\section*{Critical chiral exchange for spontaneous wall formation}

\subsection*{Statement}

A perpendicularly magnetised film has exchange stiffness $A>0$, effective perpendicular anisotropy $K>0$ and interfacial Dzyaloshinskii--Moriya (DMI) constant $D$. For textures that vary along one in-plane direction, the critical chiral exchange is
\begin{equation}
D_c=\frac{4\sqrt{AK}}{\pi}. \label{eq:dc}
\end{equation}
Energies are counted from the uniform perpendicular state.

\begin{enumerate}
\item A N\'eel wall of the favoured rotation sense has, per unit wall area, the energy
\begin{equation}
\sigma=4\sqrt{AK}-\pi|D|=\pi\,(D_c-|D|). \label{eq:sigma}
\end{equation}
For $|D|\le D_c$ no wall between the two easy directions has a lower energy.
\item For $|D|<D_c$ every non-uniform texture has positive energy. At $|D|=D_c$ no texture has negative energy.
\item For $|D|>D_c$ a cycloid has lower mean energy than the uniform state. Among periodic textures in the plane of the film normal and the direction of variation, the lowest mean energy density is $-C$ and the period for a full turn is $L$, where
\begin{equation}
\frac{\mathsf E(\kappa)}{\sqrt\kappa}=\frac{|D|}{D_c},\qquad
C=K\,\frac{1-\kappa}{\kappa},\qquad
L=4\sqrt{\frac{A}{K}}\,\sqrt\kappa\,\mathsf K(\kappa). \label{eq:cyc}
\end{equation}
Here $0<\kappa<1$, and the complete elliptic integrals are
\begin{equation}
\mathsf E(\kappa)=\int_0^{\pi/2}\!\sqrt{1-\kappa\sin^2 u}\;du,\qquad
\mathsf K(\kappa)=\int_0^{\pi/2}\!\frac{du}{\sqrt{1-\kappa\sin^2 u}} .
\end{equation}
\item The uniform state remains a local minimum for every $D$. A texture that departs from it and returns to it has positive energy if its tilt from the normal stays below
\begin{equation}
\theta_*=2\arctan\frac{\sqrt{AK}}{|D|}. \label{eq:tilt}
\end{equation}
\end{enumerate}

Thus $D_c$ is the threshold at which walls become energetically favourable. It is not a threshold at which the uniform state loses local stability.

\subsection*{Premises and conventions}

The film is infinite, has normal $z$, and carries no applied field. Its magnetisation is $M_s\mathbf m$ with $|\mathbf m|=1$, uniform through the thickness of the magnetic layer. The $x$ axis lies along the direction of variation, and a prime denotes $d/dx$. The energy per unit magnetic volume is
\begin{equation}
w=A|\mathbf m'|^2+K(1-m_z^2)+D\,a,\qquad a=m_zm_x'-m_xm_z'. \label{eq:w}
\end{equation}
With this sign convention, $D>0$ favours $a<0$. The dipolar energy enters through the local shape term, which gives
\begin{equation}
K=K_u-\tfrac12\mu_0M_s^2 \label{eq:k}
\end{equation}
for a uniaxial anisotropy constant $K_u$. The remaining, long-range dipolar energy is omitted.

Textures are smooth. Each is either periodic or has finite energy with ends along easy directions $\pm z$. The energy $E_D$ is the integral of $w$ over one period or over the whole line, per unit area normal to $x$.

In polar angles, $\mathbf m=(\sin\theta\cos\phi,\sin\theta\sin\phi,\cos\theta)$, and
\begin{align}
|\mathbf m'|^2&=\theta'^2+\sin^2\!\theta\,\phi'^2,\\
a&=\cos\phi\,\theta'-\sin\theta\cos\theta\sin\phi\,\phi'. \label{eq:a}
\end{align}

\subsection*{Proof 1: energy of the N\'eel wall}

Let $\mathbf m=(q\sin\theta,0,\cos\theta)$, with $q=\pm1$ and $\theta$ running from $0$ to $\pi$. Then $a=q\theta'$, and completing the square gives
\begin{equation}
w=\left(\sqrt A\,\theta'-\sqrt K\sin\theta\right)^2+2\sqrt{AK}\,\sin\theta\,\theta'+qD\,\theta'.
\end{equation}
The last two terms are total derivatives. Since $\int_0^\pi\sin\theta\,d\theta=2$,
\begin{equation}
E_D\ge4\sqrt{AK}+q\pi D .
\end{equation}
Equality requires the square to vanish:
\begin{equation}
\theta'=\frac{\sin\theta}{\Delta},\qquad \Delta=\sqrt{\frac AK},\qquad
\theta(x)=2\arctan e^{x/\Delta},
\end{equation}
with the wall centre at $x=0$. The choice $qD=-|D|$ gives the energy in \eqref{eq:sigma}, which vanishes at the $D_c$ of \eqref{eq:dc}.

\subsection*{Proof 2: the uniform state below the threshold}

The wall calculation alone does not exclude textures that leave the $xz$ plane. A function on the unit sphere supplies a bound for them. Define
\begin{equation}
S=f(\theta)\cos\phi,\qquad f(\theta)=\theta-\frac\pi2(1-\cos\theta).
\end{equation}
Because $f(0)=f(\pi)=0$, $S$ vanishes at both poles. Near each pole $f$ is linear in the polar distance to leading order, so $S$ is continuously differentiable there as well. Differentiation along the texture and \eqref{eq:a} give
\begin{equation}
a-S'=\frac\pi2\sin\theta\cos\phi\,\theta'+h(\theta)\sin\phi\,\phi',\qquad
h=f-\sin\theta\cos\theta. \label{eq:as}
\end{equation}

The function $h$ satisfies
\begin{equation}
|h(\theta)|\le\frac\pi2\sin^2\theta. \label{eq:h}
\end{equation}
To prove this, note that $h(\pi-\theta)=-h(\theta)$, so the interval $0\le\theta\le\pi/2$ suffices. There
\begin{equation}
h'(\theta)=2\sin\theta\left(\sin\theta-\frac\pi4\right),\qquad h(0)=h(\pi/2)=0 .
\end{equation}
Hence $h$ first falls and then rises back to zero, so $h\le0$. Since $\theta\ge\sin\theta\cos\theta$ on this interval,
\begin{equation}
h\ge-\frac\pi2(1-\cos\theta)\ge-\frac\pi2(1-\cos^2\theta),
\end{equation}
which proves \eqref{eq:h}.

Inserting \eqref{eq:h} in \eqref{eq:as} and applying the Cauchy--Schwarz inequality yields
\begin{equation}
|a-S'|\le\frac\pi2\sin\theta
\left(|\cos\phi|\,|\theta'|+|\sin\phi|\sin\theta\,|\phi'|\right)
\le\frac\pi2\sin\theta\,|\mathbf m'|. \label{eq:cal}
\end{equation}
The arithmetic--geometric inequality and $2\sqrt{AK}=\pi D_c/2$ then give
\begin{equation}
A|\mathbf m'|^2+K\sin^2\theta\ge2\sqrt{AK}\,\sin\theta\,|\mathbf m'|
\ge D_c\,|a-S'|. \label{eq:ag}
\end{equation}
For $D=\pm D_c$ it follows that $w\ge\pm D_cS'$. The integral of $S'$ vanishes: a periodic texture returns to its initial point on the sphere, and otherwise both ends lie at poles, where $S=0$. Therefore $E_{\pm D_c}\ge0$.

The energy is linear in $D$. With $\eta=|D|/D_c\le1$ and the sign of $D$ retained,
\begin{equation}
E_D=(1-\eta)E_0+\eta E_{\pm D_c}\ge(1-\eta)E_0. \label{eq:lin}
\end{equation}
The integrand of $E_0$ is a sum of non-negative terms, and $E_0=0$ requires a constant $\mathbf m$ along an easy direction. This proves statement 2.

For a wall between opposite easy directions, the first inequality in \eqref{eq:ag} and $|\mathbf m'|\ge|\theta'|$ give $E_0\ge4\sqrt{AK}$. Equation \eqref{eq:lin} then becomes
\begin{equation}
E_D\ge\left(1-\frac{|D|}{D_c}\right)4\sqrt{AK}=4\sqrt{AK}-\pi|D| .
\end{equation}
The favoured N\'eel wall attains this bound, which completes statement 1.

\subsection*{Proof 3: the cycloid above the threshold}

Let $|D|>D_c$ and let the texture rotate in the $xz$ plane. Measure its angle $\psi$ from $z$ in the favoured sense, so that $Da=-|D|\psi'$. Over a period $\ell$ the angle increases by $2\pi n$, where $n$ is an integer of either sign or zero. For any $C>0$,
\begin{equation}
A\psi'^2+K\sin^2\psi+C\ge2\sqrt A\,\sqrt{C+K\sin^2\psi}\;\psi'. \label{eq:amgm}
\end{equation}
Integration over the period gives
\begin{equation}
E_D\ge n\left[I(C)-2\pi|D|\right]-C\ell,\qquad
I(C)=2\sqrt A\int_0^{2\pi}\!\sqrt{C+K\sin^2\psi}\;d\psi. \label{eq:ibound}
\end{equation}
The function $I$ is continuous, strictly increasing and unbounded, with $I(0)=8\sqrt{AK}=2\pi D_c$. Since $|D|>D_c$, there is one $C>0$ with
\begin{equation}
I(C)=2\pi|D|. \label{eq:ic}
\end{equation}
With this $C$ the bracket in \eqref{eq:ibound} vanishes, so $E_D/\ell\ge-C$ for every planar periodic texture. Equality in \eqref{eq:amgm} holds for
\begin{equation}
\psi'=\sqrt{\frac{C+K\sin^2\psi}{A}}, \label{eq:prof}
\end{equation}
which is a cycloid. Its mean energy density is therefore $-C<0$.

Set $\kappa=K/(K+C)$. Shifting $\psi$ by a quarter turn replaces $\sin^2\psi$ by $\cos^2\psi$ without changing an integral over a full turn, and
\begin{equation}
C+K\cos^2\psi=\frac K\kappa\left(1-\kappa\sin^2\psi\right).
\end{equation}
Hence $I(C)=8\sqrt{AK}\,\mathsf E(\kappa)/\sqrt\kappa$, and \eqref{eq:ic} becomes the first relation in \eqref{eq:cyc}. Integrating $dx=d\psi/\psi'$ over a full turn gives the stated $L$.

When $|D|$ approaches $D_c$ from above, $C\to0$ and $\kappa\to1$. Then $\mathsf K(\kappa)\to\infty$, so the period diverges while the mean energy density approaches that of the uniform state continuously.

The divergence of the period at the threshold is plotted as $L/\Delta$, with $\Delta=\sqrt{A/K}$, against the relative excess $|D|/D_c-1$ on a logarithmic axis; in these variables \eqref{eq:cyc} leaves no material parameter to fix. The period grows slowly as the threshold is approached, by nearly equal steps for each tenfold reduction of the excess.

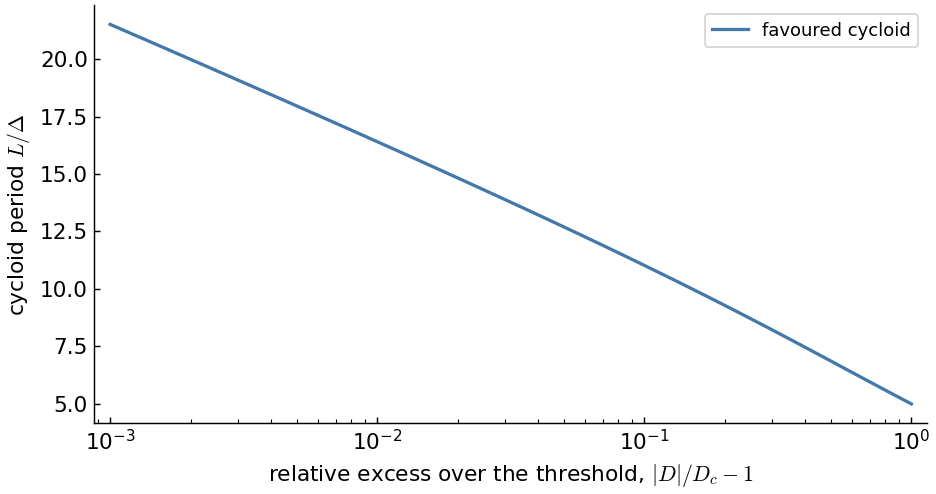

\subsection*{Proof 4: local stability of the uniform state}

Consider a texture near $+z$ that is periodic or has both ends at $+z$. The identity
\begin{equation}
a=-2(1-m_z)m_x'+\left(2m_x-m_xm_z\right)' \label{eq:id}
\end{equation}
has a total derivative whose integral vanishes. Since $|m_x'|\le|\mathbf m'|$,
\begin{align}
E_D&\ge\int\left[A|\mathbf m'|^2+K\sin^2\theta-2|D|(1-\cos\theta)|\mathbf m'|\right]dx\nonumber\\
&\ge2\int\sin\theta\,|\mathbf m'|\left(\sqrt{AK}-|D|\tan\frac\theta2\right)dx,
\end{align}
where $1-\cos\theta=\sin\theta\tan(\theta/2)$ was used. The last bracket is positive for $\theta<\theta_*$, so $E_D\ge0$. Zero energy requires $\sin\theta\,|\mathbf m'|=0$ everywhere and hence a constant $\mathbf m$; the anisotropy term then fixes $\mathbf m=+z$. Reversing $\mathbf m$ leaves $w$ unchanged and gives the same result near $-z$. This proves statement 4.

\subsection*{Numerical illustration: a model Ir/Fe/Co/Pt multilayer}

Each Fe/Co pair between Ir and Pt is treated as one magnetic layer. All repeats carry the same texture, and the premises above apply to each. The assumed model parameters are $A=$ 10 pJ/m, $M_s=$ 1000 kA/m, $K_u=$ 0.75 MJ/m$^3$ and $D=$ 1.8 mJ/m$^2$.

Equation \eqref{eq:k} gives $K=$ 0.122 MJ/m$^3$, and \eqref{eq:dc} gives
\begin{equation}
D_c=\text{1.40}\ \text{mJ/m}^2,\qquad
\frac{|D|}{D_c}=\text{1.28} .
\end{equation}
The model therefore lies above the threshold. Its wall-width parameter is $\Delta=$ 9.07 nm. The N\'eel wall energy is −1.24 mJ/m$^2$ for the favoured sense and 10.1 mJ/m$^2$ for the opposite sense.

Solving \eqref{eq:cyc} gives $\kappa=$ 0.823. The favoured cycloid has period $L=$ 76.1 nm, and its mean energy density lies 26.2 kJ/m$^3$ below that of the uniform state. By \eqref{eq:tilt}, a texture leading from the uniform state to lower energy must reach a tilt of at least 63.0 degrees somewhere. In this model the walls lower the energy, while the uniform state remains metastable.